Dear Marta,

You want to probe an iron electrode in a magnetic memory stack at the Fe L3 edge with bending-magnet light taken above the orbit plane. The six problems below lead from one electron's orbit to the polarisation behind your slit.

**Conventions.** The photon energy is $E=\hbar\omega$, the electron energy $\mathcal E=\gamma mc^2$, the bending radius $\rho$. The electron turns left, counterclockwise seen from above. The viewing direction $\mathbf n$ lies at the elevation $\psi$ above the orbit plane, and $X=\gamma\psi$. The unit vector $\mathbf e_h$ points horizontally towards the orbit centre, and $\mathbf e_v=\mathbf n\times\mathbf e_h$ points upwards, so $(\mathbf e_h,\mathbf e_v,\mathbf n)$ is right-handed. Fields are real parts of amplitudes times $e^{-i\omega t}$. I work in the far field, to leading order in $1/\gamma$ and $\psi$, in a uniform magnetic field, with electrons that radiate independently and an electron beam without size or divergence.

## Problem 1. Where does the critical energy come from?

Find the phase of the radiation integral
$$\mathbf a=\int \boldsymbol\beta_\perp\,e^{i\omega(t-\mathbf n\cdot\mathbf r/c)}\,dt ,$$
where $\boldsymbol\beta_\perp$ is the part of the velocity, in units of $c$, normal to $\mathbf n$.

**Solution.** Let the electron pass the tangent point at $t=0$. Then $\mathbf n\cdot\mathbf r=\rho\sin(\beta ct/\rho)\cos\psi$. The angles $ct/\rho$ and $\psi$ both count as order $1/\gamma$, and $1-\beta\simeq 1/(2\gamma^2)$. The phase becomes
$$\Phi=\frac{\omega}{2}\left[\frac{1+X^2}{\gamma^2}\,t+\frac{c^2t^3}{3\rho^2}\right].$$
Substitute $t=\dfrac{\rho}{c\gamma}\sqrt{1+X^2}\;x$ and define
$$E_c=\frac{3\hbar c\gamma^3}{2\rho},\qquad y=\frac{E}{E_c},\qquad \xi=\frac y2(1+X^2)^{3/2}.$$
The phase is then
$$\Phi=\tfrac32\,\xi\left(x+\tfrac13x^3\right).$$
As a function of $x$, it depends on ring, photon energy and viewing angle through $y$ and $X$.

With $\rho=\gamma mc/(eB)$ the critical energy is $E_c=3\hbar eB\gamma^2/(2m)$, or in practical units
$$\frac{E_c}{\text{keV}}=0.665\left(\frac{\mathcal E}{\text{GeV}}\right)^2\frac{B}{\text{T}} .$$

## Problem 2. What are the two amplitudes and the Stokes parameters?

Evaluate $\mathbf a$ and find the polarisation, including the sense of rotation.

**Solution.** To leading order the velocity components are $\boldsymbol\beta\cdot\mathbf e_h=ct/\rho$ and $\boldsymbol\beta\cdot\mathbf e_v=-\psi$. We therefore need the integrals of $x\,e^{i\Phi}$ and $e^{i\Phi}$. The Airy function is
$$\mathrm{Ai}(z)=\frac1{2\pi}\int_{-\infty}^{\infty}e^{i(k^3/3+zk)}\,dk .$$
Put $k=\sqrt z\,x$ with $z=(3\xi/2)^{2/3}$. Using $\mathrm{Ai}(z)=\frac1\pi\sqrt{z/3}\,K_{1/3}(\xi)$ and $\mathrm{Ai}'(z)=-\frac{z}{\pi\sqrt3}K_{2/3}(\xi)$, we get
$$\int e^{i\Phi}dx=\frac{2}{\sqrt3}K_{1/3}(\xi),\qquad \int x\,e^{i\Phi}dx=\frac{2i}{\sqrt3}K_{2/3}(\xi).$$
Restoring the factors from $t$ gives
$$\mathbf a=\frac{2\rho}{\sqrt3\,c\gamma^2}(1+X^2)\left[iA_h\mathbf e_h-A_v\mathbf e_v\right],$$
$$A_h=K_{2/3}(\xi),\qquad A_v=\frac{X}{\sqrt{1+X^2}}K_{1/3}(\xi).$$

Dividing the bracket by $i$ leaves $A_h\mathbf e_h+iA_v\mathbf e_v$. The corresponding field is $A_h\cos\omega t\,\mathbf e_h+A_v\sin\omega t\,\mathbf e_v$: the components are in quadrature. For $X>0$ the field turns from $\mathbf e_h$ towards $\mathbf e_v$, which is positive helicity.

Define the normalised parameters by
$$S_1=\frac{|a_h|^2-|a_v|^2}{|a_h|^2+|a_v|^2},\qquad S_2+iS_3=\frac{2a_h^*a_v}{|a_h|^2+|a_v|^2}.$$
They become
$$\boxed{S_1=\frac{A_h^2-A_v^2}{A_h^2+A_v^2},\qquad S_2=0,\qquad S_3=\frac{2A_hA_v}{A_h^2+A_v^2}}$$
Hence $S_1^2+S_3^2=1$ in each single direction. In the orbit plane $A_v=0$ and $S_1=1$. Replacing $\psi$ by $-\psi$ reverses $S_3$ and keeps $S_1$.

## Problem 3. How many photons, and what if the slit is fully open?

Find the photon number per electron passage, per solid angle and relative bandwidth $d\omega/\omega$. Then integrate it over all elevations.

**Solution.** The Liénard–Wiechert far field gives the photon density $D=\alpha\omega^2|\mathbf a|^2/(4\pi^2)$. Since $\omega\rho/c=\frac32\gamma^3y$,
$$D=\frac{3\alpha\gamma^2}{4\pi^2}\,y^2(1+X^2)^2\left(A_h^2+A_v^2\right).$$

For the integral, return to Airy functions. Let $a=(3y/4)^{2/3}$ and $s=\sqrt a\,X$, so that $z=a+s^2$ and
$$D=\frac{9\alpha\gamma^2y^2}{4a^2}\left[\mathrm{Ai}'^2(a+s^2)+s^2\mathrm{Ai}^2(a+s^2)\right].$$
The first term is horizontal, the second vertical. Write $\mathrm{Ai}^2(z)$ as a double integral over $p$ and $q$, with both contours shifted equally into the upper half-plane for convergence. The variables $P=p+q$ and $Q=(p-q)/2$ turn the phase into $P^3/12+P(z+Q^2)$, and the $P$ integral gives
$$\mathrm{Ai}^2(z)=\frac{2^{2/3}}{2\pi}\int_{-\infty}^{\infty}\mathrm{Ai}\!\left(2^{2/3}(z+Q^2)\right)dQ .$$
With $z=a+s^2$, integration over $s$ is now an integration over the $(s,Q)$ plane in polar coordinates. Let $b=2^{2/3}a=(3y/2)^{2/3}$ and $\mathcal A=\int_b^\infty\mathrm{Ai}(w)\,dw$. Then
$$J=\int\mathrm{Ai}^2ds=\tfrac12\mathcal A,\qquad M=\int s^2\mathrm{Ai}^2ds=\frac{2^{-2/3}}{4}\left[-\mathrm{Ai}'(b)-b\mathcal A\right].$$
In $M$ the symmetry between $s$ and $Q$ replaced $s^2$ by $(s^2+Q^2)/2$, and $w\,\mathrm{Ai}=\mathrm{Ai}''$ did the last integral. The Airy equation also gives $\mathrm{Ai}'^2=\frac12(\mathrm{Ai}^2)''-z\,\mathrm{Ai}^2$, so
$$N=\int\mathrm{Ai}'^2ds=\tfrac12\frac{d^2J}{da^2}-aJ-M=\frac{2^{-2/3}}{4}\left[-3\,\mathrm{Ai}'(b)-b\mathcal A\right].$$

Because $\frac23b^{3/2}=y$, the Bessel forms are $-\mathrm{Ai}'(b)=\frac{b}{\pi\sqrt3}K_{2/3}(y)$ and $\mathcal A=\frac1{\pi\sqrt3}\int_y^\infty K_{1/3}(u)\,du$. The recurrence $K_{5/3}+K_{1/3}=-2K_{2/3}'$ then yields
$$N+M=\frac{a}{2\pi\sqrt3}\int_y^\infty K_{5/3}(u)\,du,\qquad N-M=\frac{a}{2\pi\sqrt3}K_{2/3}(y).$$
With $d\psi=ds/(\gamma\sqrt a)$, the photon number per horizontal radian and relative bandwidth is
$$n(y)=\frac{\sqrt3\,\alpha\gamma}{2\pi}\,y\int_y^\infty K_{5/3}(u)\,du .$$
So $n/(\alpha\gamma)$ is one function of $E/E_c$ for all rings within the premises. The fully open slit has
$$\langle S_1\rangle=\frac{N-M}{N+M}=\frac{K_{2/3}(y)}{\int_y^\infty K_{5/3}(u)\,du},\qquad \langle S_3\rangle=0,$$
the latter because $S_3$ is odd in $\psi$.

## Problem 4. Does $E_c$ halve the power?

Compare the radiated energy below $E_c$ with the total.

**Solution.** The energy emitted in $dE$ is $E\,n\,dE/E=n\,dE$. Exchanging the order of integration gives the total
$$\int_0^\infty y\int_y^\infty K_{5/3}(u)\,du\,dy=\tfrac12\int_0^\infty u^2K_{5/3}(u)\,du=\frac{8\pi}{9\sqrt3}.$$
The energy per horizontal radian is therefore $\frac49\alpha\gamma E_c=e^2\gamma^4/(6\pi\varepsilon_0\rho)$, in agreement with Liénard's power formula. The same exchange, stopped at $y=1$, gives the fraction below $E_c$:
$$f=\frac{9\sqrt3}{16\pi}\left[\int_0^1u^2K_{5/3}(u)\,du+\int_1^\infty K_{5/3}(u)\,du\right].$$
Numerically $f-\frac12=$ 5.3 × 10⁻⁶. The critical energy thus halves the power to within one part in $10^5$ of the total, but not identically.

## Problem 5. What does your ring deliver at the iron edge?

The ring runs at 1.9 GeV with a dipole field of 1.3 T. For the Fe L3 setting I use an assumed photon energy of 710 eV. The slit plane stands at an assumed distance of 10 m from the source. Find the polarisation at heights of 2, 4 and 6 mm above the orbit plane.

**Solution.** The ring has $\gamma=$ 3718 and $\rho=$ 4.88 m. Its critical energy is $E_c=$ 3.12 keV, so $y=$ 0.227. A height $h$ at distance $L$ means $\psi=h/L$. Problems 2 and 3 then give the following table, where $D_0$ is the photon density in the orbit plane.

| $\psi$ (mrad) | $X$ | $\xi$ | $D/D_0$ | $S_1$ | $S_3$ |
|---|---|---|---|---|---|
| 0 | 0 | 0.114 | 1 | 1 | 0 |
| 0.200 | 0.744 | 0.220 | 1.02 | 0.689 | 0.725 |
| 0.400 | 1.49 | 0.655 | 0.647 | 0.337 | 0.941 |
| 0.600 | 2.23 | 1.66 | 0.122 | 0.170 | 0.985 |

From the second row to the last, circular polarisation is gained and photon density is lost. With the slit fully open, $\langle S_1\rangle=$ 0.629 and $\langle S_3\rangle=0$.

## Problem 6. What polarisation should you use for a finite slit?

Open the slit from 2 to 6 mm. Find its mean polarisation and the dichroic signal it gives.

**Solution.** Different directions add as intensities, so each Stokes parameter is averaged with the weight $D$:
$$\langle S_i\rangle=\frac{\int_{X_1}^{X_3}D\,S_i\,dX}{\int_{X_1}^{X_3}D\,dX}.$$
This gives $\langle S_1\rangle=$ 0.438 and $\langle S_3\rangle=$ 0.885. The slit passes a fraction 0.270 of the vertically integrated flux $n(y)$. The degree of polarisation is $\sqrt{\langle S_1\rangle^2+\langle S_3\rangle^2}=$ 0.987. It lies below one because the slit mixes ellipses of different shape.

From the lower slit edge to the upper, the photon density $D/D_0$ falls while the circular polarisation $S_3$ rises. Both are plotted against the height $h$ above the orbit plane, at 10 m from the source, for a photon energy of 710 eV and your ring at 1.9 GeV and 1.3 T. The vertical lines mark the slit edges.

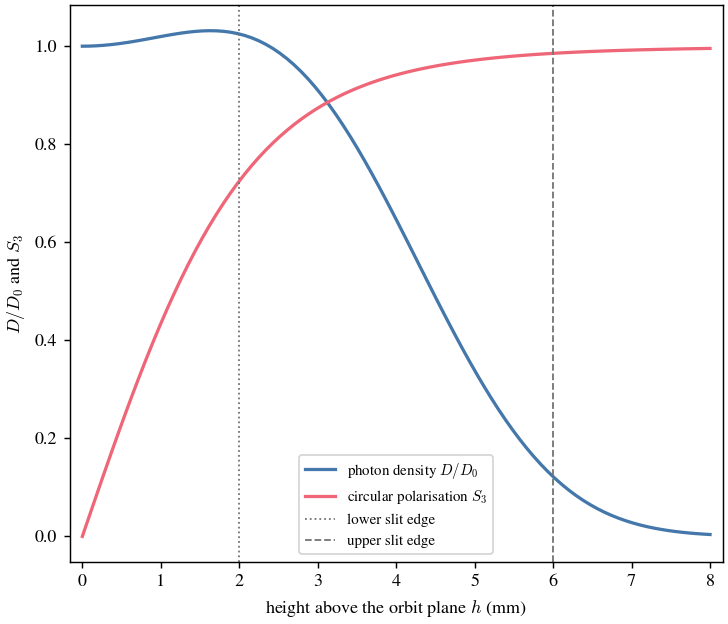

Suppose that the optics between slit and sample change neither the polarisation nor the relative weights of the directions. Suppose also that your flux-normalised signal is linear in the Stokes parameters and has the same coefficients throughout the slit:
$$\mu=\mu_0+\mu_1S_1+\mu_2S_2+\mu_3S_3 .$$
Take one spectrum with this slit and one with its mirror image below the orbit plane. The sample and its magnetisation stay unchanged. The averages of $S_1$ and $S_2$ agree in the two runs, while that of $S_3$ changes sign. Therefore
$$\mu_{\rm up}-\mu_{\rm down}=2\langle S_3\rangle\,\mu_3 .$$
Under these premises, the circular dichroism coefficient $\mu_3$ of the iron electrode at the assumed photon energy is the measured difference divided by $2\langle S_3\rangle=$ 1.77.